# Szigeti relations, from rocksalt to the eight-neighbour lattice of CsBr

I want two links for a cubic crystal AB with two ions per primitive cell. The first ties the transverse optical frequency to the bulk modulus $B$. The second ties it to an effective ionic charge $e_s$.

**Conventions.** I use SI units. The ions carry charges $\pm Ze$, with $e>0$. Their nearest-neighbour distance is $r_0$, the volume per ion pair is $v$ and the reduced mass is $\mu$. The relative displacement $\mathbf w=\mathbf u_+-\mathbf u_-$ is that of the positive sublattice against the negative one. The static and high-frequency relative permittivities are $\varepsilon_s$ and $\varepsilon_\infty$; the latter belongs to ions at rest. Frequencies $\omega$ are angular, and wavenumbers are $\tilde\nu=\omega/(2\pi c)$.

**Premises.** The lattice is static and harmonic, without damping. The short-range repulsion is a central pair energy $\varphi(r)$ between nearest neighbours. Each ion sits at a site of full cubic symmetry.

## Problem 1. The restoring force of the repulsion

*Each ion has $n$ nearest neighbours, with $n=6$ in rocksalt and $n=8$ in the CsCl structure. I shift one sublattice rigidly by $\mathbf w$ against the other. What force constant $K$ does the repulsion give?*

**Solution.** Let $\mathbf n_i$ be the unit vectors from an ion to its neighbours. The repulsive energy per ion pair is

$$W(\mathbf w)=\sum_{i=1}^{n}\varphi\big(|r_0\mathbf n_i-\mathbf w|\big).$$

To second order, a bond changes its length by

$$-\mathbf n_i\cdot\mathbf w+\frac{w^2-(\mathbf n_i\cdot\mathbf w)^2}{2r_0}.$$

The terms linear in $\mathbf w$ cancel because $\sum_i\mathbf n_i=0$. The quadratic part is

$$W_2=\frac12\sum_i\left[\varphi''(\mathbf n_i\cdot\mathbf w)^2+\frac{\varphi'}{r_0}\big(w^2-(\mathbf n_i\cdot\mathbf w)^2\big)\right],$$

with derivatives taken at $r_0$. Cubic symmetry makes $\sum_i(\mathbf n_i\cdot\mathbf w)^2$ isotropic. Its trace is $n$, so the sum equals $nw^2/3$. Therefore $W_2=\tfrac12Kw^2$ with

$$K=\frac n3\left(\varphi''+\frac{2\varphi'}{r_0}\right).$$

I checked this by differentiating the eight-bond sum for an exponential repulsion, once with $\mathbf w$ along a cube edge and once along a body diagonal. Both curvatures agree with $K$.

## Problem 2. Trading the repulsion for the bulk modulus

*Express $K$ through $B$, and find the geometric factor for six and for eight neighbours.*

**Solution.** With Madelung constant $M$ referred to $r_0$, the energy per ion pair under uniform dilation is

$$U(r)=-\frac{A}{r}+n\varphi(r),\qquad A=\frac{MZ^2e^2}{4\pi\varepsilon_0}.$$

Induced dipoles are absent here, since the electric field vanishes at a cubic site. At zero pressure $U'(r_0)=0$, hence $A/r_0^2=-n\varphi'(r_0)$. The second derivative is then

$$U''(r_0)=-\frac{2A}{r_0^3}+n\varphi''=n\left(\varphi''+\frac{2\varphi'}{r_0}\right),\qquad\text{so}\qquad K=\frac{U''(r_0)}{3}.$$

The Madelung term has supplied just the $2\varphi'/r_0$ that Problem 1 requires, and neither $M$ nor $Z$ remains.

The cell volume scales as $r^3$, so $V\,dr/dV=r/3$. Because $U'(r_0)=0$,

$$B=V\frac{d^2U}{dV^2}=\frac{r_0^2U''(r_0)}{9v}=\frac{r_0^2K}{3v},$$

which gives

$$K=\frac{3vB}{r_0^2}.$$

The geometry now enters through $v$:

- Rocksalt, $n=6$: $v=2r_0^3$, so $K=6r_0B$.
- CsCl structure, $n=8$: the cube edge is $a=2r_0/\sqrt3$ and $v=a^3=8r_0^3/(3\sqrt3)$, so $K=\dfrac{8}{\sqrt3}\,r_0B=4aB$.

The neighbour number itself has cancelled between $K$ and $U''$. What distinguishes the two structures is the volume per pair at a given $r_0$.

## Problem 3. The field that acts on an ion

*The ions are polarisable, and their repulsion may also deform them. Find the polarisation $\mathbf P$ and the local field $\mathbf F$ in terms of $\mathbf w$ and the macroscopic field $\mathbf E$.*

**Solution.** I first ask what the undisplaced point charges do. The gradient of their field at an ion site, with the ion's own charge left out, is a traceless tensor. Cubic symmetry makes it isotropic, so it vanishes. To first order, a small displacement therefore meets no Coulomb force from the undisplaced lattice. The remaining Coulomb interaction is that of the dipoles.

For dipoles that are uniform on each sublattice, the field from those inside a large sphere vanishes at cubic sites. What remains is the Lorentz field,

$$\mathbf F=\mathbf E+\frac{\mathbf P}{3\varepsilon_0},$$

the same for both ions. For a long wave it holds locally.

For one ion pair at given $\mathbf F$ I write the quadratic energy

$$G=\frac12Kw^2-e_s\,\mathbf w\cdot\mathbf F-\frac12\alpha F^2,$$

where $\alpha$ is the sum of the two ionic polarisabilities. The dipole is $-\partial G/\partial\mathbf F$ and the force is $-\partial G/\partial\mathbf w$:

$$\mathbf P=\frac{e_s\mathbf w+\alpha\mathbf F}{v},\qquad \mu\ddot{\mathbf w}=-K\mathbf w+e_s\mathbf F.$$

One coefficient $e_s$ serves in both equations because both come from the same $G$. Undeformable charge clouds with point polarisabilities give $e_s=Ze$. If the changing overlap adds a dipole $-\delta\,\mathbf w$ per pair, then $e_s=Ze-\delta$. I take as a further premise that this deformation leaves $K$ at its value from Problem 2.

With the ions at rest, $\mathbf w=0$, and the first equation combined with the Lorentz field gives the Clausius–Mossotti relation

$$\frac{\alpha}{3\varepsilon_0v}=\frac{\varepsilon_\infty-1}{\varepsilon_\infty+2},\qquad\text{so}\qquad 1-\frac{\alpha}{3\varepsilon_0v}=\frac{3}{\varepsilon_\infty+2}.$$

Eliminating $\alpha$ for general $\mathbf w$, I obtain

$$\mathbf P=\frac{\varepsilon_\infty+2}{3}\,\frac{e_s\mathbf w}{v}+\varepsilon_0(\varepsilon_\infty-1)\mathbf E,$$

$$\mathbf F=\frac{\varepsilon_\infty+2}{3}\,\mathbf E+\frac{\varepsilon_\infty+2}{9\varepsilon_0v}\,e_s\mathbf w.$$

The polarisable background enhances the dipole of a displacement by $(\varepsilon_\infty+2)/3$. It enhances the driving force of a macroscopic field by the same factor.

## Problem 4. The two Szigeti relations

*Find the transverse optical frequency $\omega_{TO}$ and the static permittivity, then solve for $K$ and $e_s$.*

**Solution.** I take a wave that is long compared with the lattice constant, yet short enough for electrostatics to apply. A transverse $\mathbf P$ has no divergence and produces no macroscopic field, so $\mathbf E=0$. The equation of motion becomes

$$\mu\omega_{TO}^2=K-\frac{(\varepsilon_\infty+2)e_s^2}{9\varepsilon_0v}.$$

The local field of the displaced ions softens the mode.

In a static field the force vanishes, and

$$\mathbf w=\frac{\varepsilon_\infty+2}{3}\,\frac{e_s\mathbf E}{\mu\omega_{TO}^2}.$$

I insert this into $\mathbf P=\varepsilon_0(\varepsilon_s-1)\mathbf E$:

$$\varepsilon_s-\varepsilon_\infty=\frac{(\varepsilon_\infty+2)^2e_s^2}{9\varepsilon_0v\,\mu\omega_{TO}^2}.$$

Solved for the charge, this is the **second Szigeti relation**:

$$e_s^2=9\varepsilon_0\,\mu v\,\omega_{TO}^2\,\frac{\varepsilon_s-\varepsilon_\infty}{(\varepsilon_\infty+2)^2}.$$

Now I put $e_s^2$ back into the frequency equation:

$$K=\mu\omega_{TO}^2\left[1+\frac{\varepsilon_s-\varepsilon_\infty}{\varepsilon_\infty+2}\right]=\mu\omega_{TO}^2\,\frac{\varepsilon_s+2}{\varepsilon_\infty+2}.$$

With $K$ from Problem 2 this is the **first Szigeti relation**:

$$\mu\omega_{TO}^2\,\frac{\varepsilon_s+2}{\varepsilon_\infty+2}=\frac{3vB}{r_0^2}=\begin{cases}6\,r_0B&\text{rocksalt}\\ \dfrac{8}{\sqrt3}\,r_0B=4aB&\text{CsCl structure.}\end{cases}$$

The charge does not appear in the first relation, and the bulk modulus does not appear in the second. As a check I wrote the three linear equations for $w$, $F$ and $P$ as one matrix. Its inverse gives $\varepsilon_s$ and its determinant gives $\omega_{TO}$; both relations follow identically.

## Problem 5. A closed form for eight neighbours

*For the CsCl structure, write $\omega_{TO}$ and $\varepsilon_s$ as functions of $e_s$, with $a$, $B$, $\mu$ and $\varepsilon_\infty$ given. When is the transverse mode stable?*

**Solution.** I set $K=4aB$ and $v=a^3$ in the frequency equation and collect the constants in a critical charge $e_c$:

$$\mu\omega_{TO}^2=4aB\left(1-\frac{e_s^2}{e_c^2}\right),\qquad e_c=6a^2\sqrt{\frac{\varepsilon_0B}{\varepsilon_\infty+2}}.$$

The first relation then yields

$$\varepsilon_s+2=\frac{\varepsilon_\infty+2}{1-e_s^2/e_c^2}.$$

The mode is stable for $|e_s|<e_c$. As $|e_s|$ approaches $e_c$ from below, $\omega_{TO}$ goes to zero and $\varepsilon_s$ diverges. Read backwards, a known frequency fixes the charge:

$$e_s=e_c\sqrt{1-\frac{\mu\omega_{TO}^2}{4aB}}.$$

At fixed $B$, a higher transverse frequency means a smaller effective charge.

## Problem 6. CsBr with undeformable ions

*What do $\omega_{TO}$ and $\varepsilon_s$ become for CsBr if $e_s=Ze$?*

**Solution.** My compiled values are $a$ = 4.291 Å (300 K; Wikipedia), $\varepsilon_\infty$ = 2.83 and $B$ = 17.9 GPa (both Nardelli 1994, temperature not stated). I use them together as inputs of one static model. The ionic charge number is assumed to be $Z$ = 1. The masses 132.905 amu and 79.904 amu give $\mu$ = 49.9 amu.

The geometry and the repulsion follow first:

- $r_0=\frac{\sqrt3}{2}a$ = 3.72 Å
- $K=4aB$ = 30.7 N/m
- $e_c$ = 1.25 $e$

Since $Ze<e_c$, the undeformable model is stable against the transverse mode. The local field removes a fraction $(Ze/e_c)^2$ = 0.641 of $K$, and what is left is $\mu\omega_{TO}^2$ = 11.0 N/m. This gives

- $\tilde\nu_{TO}$ = 61.3 cm⁻¹
- $\varepsilon_s$ = 11.5

Both numbers belong to the model with $e_s=Ze$. A transverse wavenumber above this one would require $e_s<Ze$ at the same $B$, by the last formula of Problem 5.

## Problem 7. The effective charge in a CsBr model with deformable ions

*I drop $e_s=Ze$ and prescribe the transverse wavenumber instead. Which $\varepsilon_s$ and $e_s$ follow, and what would the rocksalt factor have done to the answer?*

**Solution.** I assume a model wavenumber of 75 cm⁻¹, with 70 and 80 cm⁻¹ as assumed alternatives. The other inputs stay as in Problem 6.

For the middle value, $\mu\omega_{TO}^2$ = 16.5 N/m. The first relation gives

$$\varepsilon_s=(\varepsilon_\infty+2)\,\frac{4aB}{\mu\omega_{TO}^2}-2,$$

which is 6.97. The second relation then gives $e_s$ = 0.849 $e$. The deformation coefficient is $\delta=Ze-e_s$ = 0.151 $e$. It is positive, so the deformation dipole $-\delta\,\mathbf w$ opposes the dipole $Ze\,\mathbf w$ of the displaced ions.

To see what the geometric factor does, I repeat the step with $6r_0B$ wrongly put in place of $8r_0B/\sqrt3$, while $v=a^3$ stays correct. This multiplies $K$ by 1.30. The charge follows from $e_s^2=9\varepsilon_0v(K-\mu\omega_{TO}^2)/(\varepsilon_\infty+2)$.

| assumed $\tilde\nu_{TO}$ (cm⁻¹) | $\varepsilon_s$, eight-neighbour factor | $e_s/e$, eight-neighbour factor | $e_s/e$, rocksalt factor |
|---|---|---|---|
| 70 | 8.30 | 0.910 | 1.14 |
| 75 | 6.97 | 0.849 | 1.09 |
| 80 | 5.89 | 0.778 | 1.03 |

With the eight-neighbour factor, all three charges lie below $Ze$. With the rocksalt factor, all three lie above it, and $\delta$ changes sign.

The reason is a threshold. The inferred charge equals $Ze$ at the wavenumber of the undeformable model, which is 61.3 cm⁻¹ for the correct factor and 82.9 cm⁻¹ for the rocksalt one. My three assumed wavenumbers lie between these two thresholds. In this window the geometric factor decides whether the deformation dipole opposes or reinforces the ionic one, and for CsBr the factor to use is $K=8r_0B/\sqrt3=4aB$.

The comparison of the inferred charge with $Ze$ is drawn here as a function of the assumed $\tilde\nu_{TO}$ for both geometric factors, with $a$ = 4.291 Å, $B$ = 17.9 GPa and $\varepsilon_\infty$ = 2.83 held fixed. Both curves fall with rising wavenumber, and each crosses $e_s=Ze$ at its own threshold. Between the two thresholds the eight-neighbour curve lies below $Ze$ and the rocksalt curve above it.

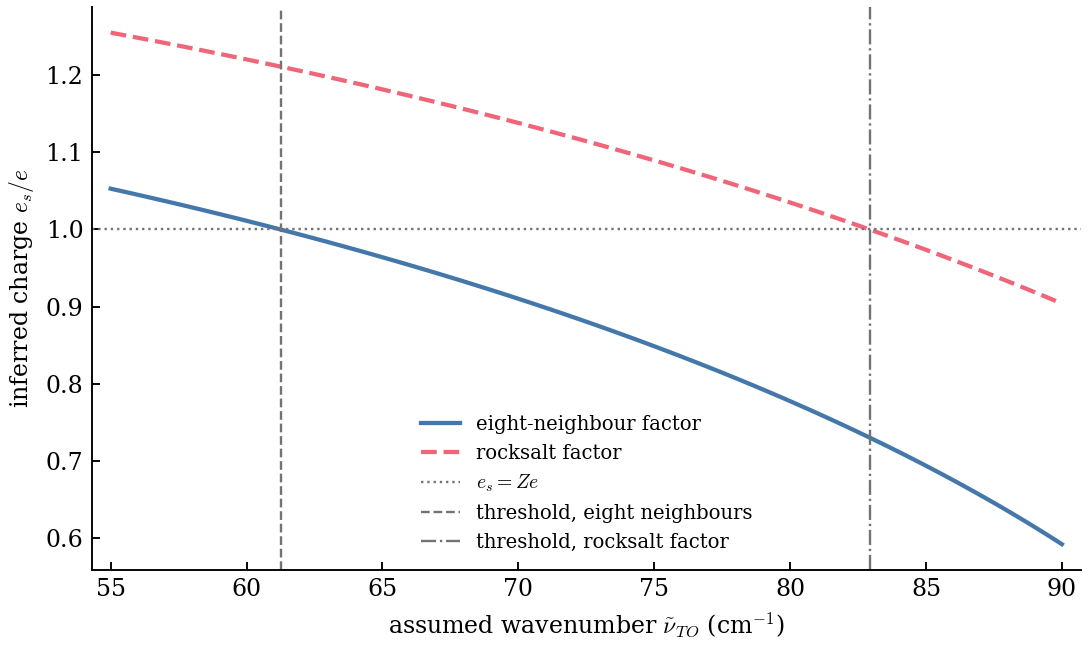

